# Stopping the cluster series at two ions

## Result and premises

Classical ions of species $i$, charge $z_i e$ and density $\rho_i$ sit in a continuum of relative permittivity $\varepsilon$. Convention: $\beta=1/k_BT$, SI units, $V\to\infty$ at fixed densities. The pair potential is

$$\beta u_{ij}(r)=\beta u^*_{ij}(r)+\frac{z_iz_j\ell_B}{r},\qquad \ell_B=\frac{\beta e^2}{4\pi\varepsilon_0\varepsilon},$$

with $u^*$ short-ranged and repulsive at contact. The solution is neutral, $\sum_i\rho_iz_i=0$. Potentials are pairwise additive. After ring resummation

$$-\frac{\beta A_{ex}}{V}=\frac{\kappa^3}{12\pi}+\frac12\sum_{ij}\rho_i\rho_j\int d^3r\left[e^{-\beta u^*_{ij}+q_{ij}}-1-q_{ij}-\frac{q_{ij}^2}{2}\right]+C_3+\dots$$

$$\kappa^2=4\pi\ell_B\sum_i\rho_iz_i^2,\qquad q_{ij}=-z_iz_j\ell_B\frac{e^{-\kappa r}}{r}.$$

**Assumption examined:** the series is stopped after the second term. Three ions are then correlated through screening chains, but never as one cluster. Dropping the assumption brings in $C_3$.

## Where the assumption enters

Start from the Mayer series. $-\beta A_{ex}/V$ is the sum of all irreducible graphs per volume: density points, joined by bonds $f_{ij}=e^{-\beta u_{ij}}-1$, that stay connected when any one point is removed.

**Step 1: split the bond.** Write $f^*=e^{-\beta u^*}-1$ and $\varphi_{ij}=-z_iz_j\ell_B/r$. Then

$$f=(1+f^*)e^{\varphi}-1 .$$

Each pair carries at most one $f^*$ bond and any number $m$ of $\varphi$ bonds, with weight $1/m!$.

**Step 2: sort the points.** A point that carries two $\varphi$ bonds and nothing else is a *chain point*. Every other point is a *node*.

**Step 3: sum the chains.** In Fourier space $\hat\varphi_{ij}=-4\pi\ell_Bz_iz_j/k^2$. Each chain point multiplies a chain by $-\kappa^2/k^2$. The geometric series, taken as its rational function, gives

$$\hat q_{ij}=-\frac{4\pi\ell_Bz_iz_j}{k^2+\kappa^2}.$$

This is the transform of the $q_{ij}$ above.

**Step 4: sort by number of nodes.**

*No nodes.* These are the rings of $n\ge2$ chain points, with symmetry factor $1/(2n)$:

$$\frac12\int\frac{d^3k}{(2\pi)^3}\left[\frac{\kappa^2}{k^2}-\ln\left(1+\frac{\kappa^2}{k^2}\right)\right]=\frac{\kappa^3}{12\pi}.$$

To do the integral, differentiate with respect to $\kappa^2$. This gives $\kappa/(8\pi)$; integrate back from zero.

*Two nodes.* The pair carries $h_{ij}=e^{-\beta u^*_{ij}+q_{ij}}-1$. Two pieces are taken out:

- $q$, a single chain. Its direct bond vanishes by neutrality, and longer open chains are reducible.
- $q^2/2$, a ring, which is already counted.

*Three nodes and more.* Here the assumption enters: these graphs are set to zero.

## The first correction

### Three-node graphs

Irreducibility requires all three pairs to be bonded. If one pair were not, the opposite node would be a cutting point. The raw sum is therefore $h_{12}h_{13}h_{23}$.

It contains graphs in which a supposed node is really a chain point. Node 1 is of that kind when its bonds are one $q_{12}$ and one $q_{13}$. Those graphs sum to $q_{12}q_{13}h_{23}$. The same holds for nodes 2 and 3. The three sets overlap in one graph, $q_{12}q_{13}q_{23}$. Inclusion and exclusion give their union as the sum of the three sets minus twice the overlap, so

$$C_3=\frac16\sum_{ijl}\rho_i\rho_j\rho_l\int d^3r_{12}\,d^3r_{13}\,\big[h_{12}h_{13}h_{23}-q_{12}q_{13}h_{23}-q_{12}q_{23}h_{13}-q_{13}q_{23}h_{12}+2q_{12}q_{13}q_{23}\big].$$

Points 1, 2, 3 have species $i,j,l$.

**Check of the counting.** Take one component and let the additional bond be linear, with transform $u$. Rings built from $\hat\varphi+u$ sum to $-\frac12[\ln(1-\rho\hat\varphi-\rho u)+\rho\hat\varphi+\rho u]$. Subtract the pure $\hat\varphi$ rings and put $v=\hat\varphi/(1-\rho\hat\varphi)$ for the chain sum:

$$-\frac12\left[\ln\big(1-\rho u(1+\rho v)\big)+\rho u\right].$$

At fixed $v$ the power of $\rho$ counts nodes. The $\rho^3$ coefficient is $u^3/6+u^2v/2$. The bracket of $C_3$ with $h=u+v$, $q=v$ gives

$$\frac16\left[(u+v)^3-3v^2(u+v)+2v^3\right]=\frac{u^3}{6}+\frac{u^2v}{2},$$

in agreement.

### Symmetric salt

Now let the charges be $\pm z$, and let all ions share one hard-core contact distance $a$. Let $\rho$ be the total ion density, $\rho/2$ per species. Define

$$\Lambda=z^2\ell_B,\qquad \kappa^2=4\pi\Lambda\rho,\qquad q(r)=\Lambda\frac{e^{-\kappa r}}{r}.$$

From here on $q$ is positive: $q_{ij}=-q$ for like ions and $+q$ for unlike ions. Separate sum and difference:

$$h_s=\frac{h_{like}+h_{unlike}}2,\qquad \delta=\frac{h_{like}-h_{unlike}}2+q .$$

| | $r<a$ | $r>a$ |
|---|---|---|
| $h_s$ | $-1$ | $\cosh q-1$ |
| $\delta$ | $q$ | $q-\sinh q$ |

With charge signs $\sigma_i=\pm1$, $h_{ij}=h_s+\sigma_i\sigma_j(\delta-q)$. Sum over the eight sign choices. A product survives if each $\sigma$ occurs an even number of times, so mixed products of $h_s$ and $\delta-q$ cancel.

The triangle integral of three radial functions is $\int d^3k/(2\pi)^3$ of the product of their transforms. The difference part is then

$$(\hat\delta-\hat q)^3-3\hat q^2(\hat\delta-\hat q)-2\hat q^3=\hat\delta^3-3\hat q\hat\delta^2 .$$

The terms of order $\hat\delta^0$ and $\hat\delta^1$ have cancelled. Result:

$$C_3=\frac{\rho^3}{6}\int\frac{d^3k}{(2\pi)^3}\left[\hat h_s^3+\hat\delta^3-3\hat q\,\hat\delta^2\right].$$

### Reduced form

Measure length as $x=\kappa r$ and wave number as $t=k/\kappa$. Two parameters remain:

$$\lambda=\kappa\Lambda,\qquad \xi=\kappa a,\qquad q=\lambda e^{-x}/x .$$

Put $S=\rho\hat h_s$, $D=\rho\hat\delta$, $Y=\rho\hat q$. Since $4\pi\Lambda\rho=\kappa^2$,

$$Y=\frac1{1+t^2}.$$

The core parts integrate in closed form:

$$S=\frac1{\lambda t}\left[\int_\xi^\infty x\sin(tx)\,(\cosh q-1)\,dx-\frac{\sin t\xi-t\xi\cos t\xi}{t^2}\right],$$

$$D=\frac1{\lambda t}\left[\int_\xi^\infty x\sin(tx)\,(q-\sinh q)\,dx+\lambda\frac{t-e^{-\xi}(\sin t\xi+t\cos t\xi)}{1+t^2}\right].$$

Divide the correction by the ring term:

$$\boxed{R_3=\frac{C_3}{\kappa^3/12\pi}=\frac1\pi\int_0^\infty t^2\left[S^3+D^3-3YD^2\right]dt}$$

The second cluster, in the same units, is

$$R_2=\frac{3}{2\lambda^2}\left[\int_\xi^\infty x^2\left(\cosh q-1-\frac{q^2}2\right)dx-\frac{\xi^3}3-\frac{\lambda^2}{4}\left(1-e^{-2\xi}\right)\right].$$

**Finiteness.** $S$, $D$ and $Y$ are bounded at $t=0$, because every function in real space decays exponentially. At large $t$ the jumps at contact make $S$ and $D$ of order $t^{-2}$, as $Y$ is. The integrand is then of order $t^{-4}$, and $R_3$ converges. With bare Coulomb bonds, $Y$ would be replaced by a multiple of $t^{-2}$. The triangle of three such bonds would have the integrand $t^2\,t^{-6}$ and diverge at small $t$.

**Uncharged limit.** At $z\to0$, fixed $\rho$, one has $q=\delta=0$ and $h_s=-1$ inside the core. The triangle is minus the overlap volume of two spheres of radius $a$ at distance $r$, integrated over $r<a$:

$$C_3=-\frac{\rho^3}{6}\int_0^a4\pi r^2\,\frac{\pi(4a+r)(2a-r)^2}{12}\,dr=-\frac{5\pi^2}{36}\rho^3a^6 .$$

This equals $-B_3\rho^3/2$ with the hard-sphere third virial coefficient $B_3=5\pi^2a^6/18$.

## What sets the sign

Let $\ell=\rho\hat h_{like}$. From the definitions $\ell=S+D-Y$. With $G=\ell+Y$ the bracket in $R_3$ becomes

$$S^3+D^3-3YD^2=G^3-3G^2D+3\ell D^2 .$$

- $\ell(0)<0$: like ions repel at every distance, so $h_{like}<0$ everywhere.
- $3\ell D^2$ has the sign of $\ell$ wherever $D\neq0$. At $t=0$ it is therefore negative if $D(0)\neq0$.
- $G^3-3G^2D$ is positive when $G>0$ and $D<0$.

Where $\ell<0$, $G>0$ and $D<0$, the two parts have opposite signs, and the sign of their sum needs numbers.

## Size in the model of MgSO$_4$

**Inputs.** A 2:2 salt at 0.01 M and 298 K. The solvent has an assumed relative permittivity 78. The contact distance is an assumed 0.35 nm for all pairs. The numbers below belong to this model, not to the real solution.

| Quantity | Value |
|---|---|
| total ion density $\rho$ | 0.0120 nm$^{-3}$ |
| $\ell_B$ | 0.719 nm |
| $\Lambda=4\ell_B$ | 2.88 nm |
| $1/\kappa$ | 1.52 nm |
| $\lambda=\kappa\Lambda$ | 1.90 |
| $\xi=\kappa a$ | 0.231 |
| $q$ at contact | 6.52 |

**Long-wavelength end.** At $t=0$, where $Y=1$:

$$\ell(0)=\frac1\lambda\left[\int_\xi^\infty x^2(e^{-q}-1)\,dx-\frac{\xi^3}3\right],$$

$$D(0)=\frac1\lambda\left[\int_\xi^\infty x^2(q-\sinh q)\,dx+\lambda\big(1-(1+\xi)e^{-\xi}\big)\right].$$

The values are $\ell(0)=$ −0.800 and $D(0)=$ −0.557. Then $3\ell D^2=$ −0.745, against $G^3-3G^2D=$ 0.0746. The negative part is the larger in size at this end.

The sum of the two parts has a deep negative trough at small $t$ and a weak positive tail at larger $t$. Plotted against $t$ are both parts and their sum, each weighted with the factor $t^2$ from $R_3$, at fixed $\lambda=$ 1.90 and $\xi=$ 0.231. The area under the sum is $\pi R_3$, and the trough outweighs the tail.

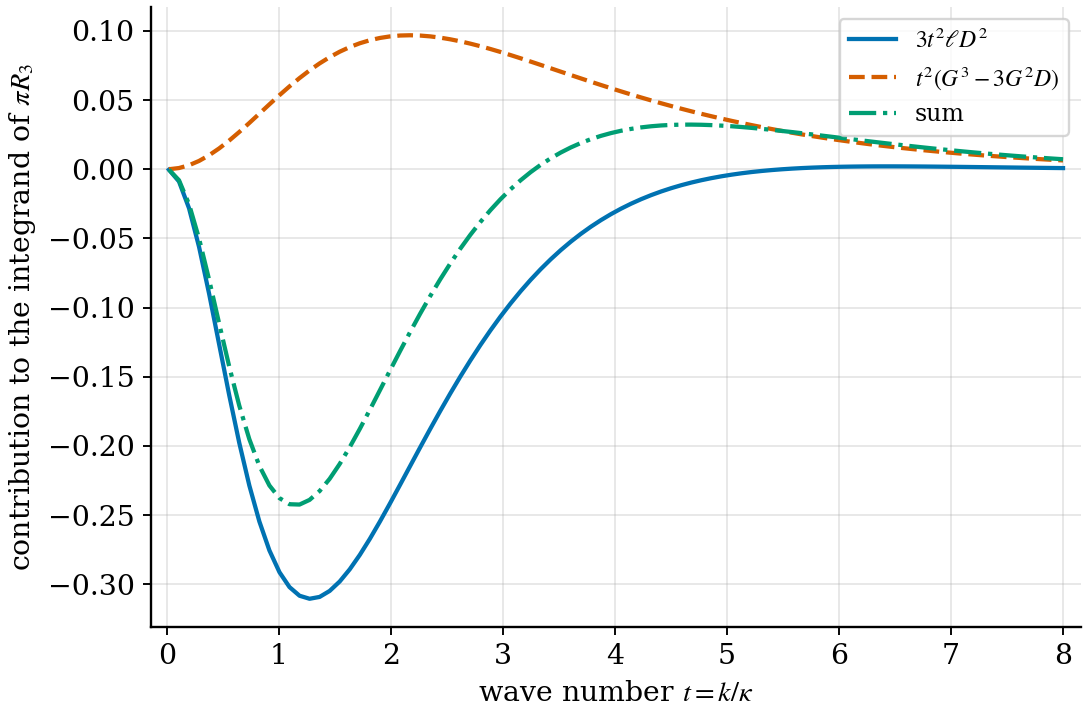

**Full integral.** Let $P=Y-D$. This is $\rho$ times the transform of the function that equals $\sinh q$ outside contact and zero inside. Then $D^3-3YD^2=-P^3+3Y^2P-2Y^3$. In the last two terms the integral over $t$ is elementary, so

$$R_3=\frac1\pi\int_0^\infty t^2\left(S^3-P^3\right)dt+\frac{3}{4\lambda}\int_\xi^\infty x^2e^{-x}\sinh q\,dx-\frac18 .$$

Contributions to $-\beta A_{ex}/V$, in units of the ring term:

| Term | Relative size |
|---|---|
| ring, $\kappa^3/12\pi$ | 1 |
| second cluster, $R_2$ | 0.223 |
| third cluster, $R_3$ | −0.098 |

The correction is negative and smaller in size than the second cluster. It takes back 44 % of what the second cluster adds. In units of the ring term alone it amounts to 9.8 %.

**Per ion.** Divide by $\rho$ to get $-\beta A_{ex}/N$, with $N$ the number of ions:

| Sum stopped after | $-\beta A_{ex}/N$ |
|---|---|
| ring | 0.632 |
| two nodes | 0.774 |
| three nodes | 0.712 |

Relative to the three-node sum, stopping at two nodes makes the excess free energy too negative by 0.062 $k_BT$ per ion.

**Dependence on contact distance.** Repeat with a second assumed value, 0.4 nm, and all other inputs unchanged:

| $a$ / nm | $R_2$ | $R_3$ |
|---|---|---|
| 0.35 | 0.223 | −0.098 |
| 0.4 | 0.0502 | −0.0092 |

Both terms shrink in size. The contact value of $q$ enters through $\cosh q$ and $\sinh q$, so a modest change of $a$ changes the weight of close unlike pairs strongly: $e^{q}$ at contact falls from 680 to 250.

## Summary

- The assumption enters when graphs with three or more nodes are set to zero.
- The first correction is the triangle of full bonds, less the triangles in which a node is a chain point.
- For a symmetric salt with one contact distance it reduces to $R_3$, a function of $\kappa\Lambda$ and $\kappa a$.
- In the 2:2 model at 0.01 M with $a=$ 0.35 nm, $R_3=$ −0.098 stands against $R_2=$ 0.223. The two-node sum is therefore changed by −8.0 % when three-node graphs are admitted.
- These values are sums through three nodes; graphs with four or more nodes are not included.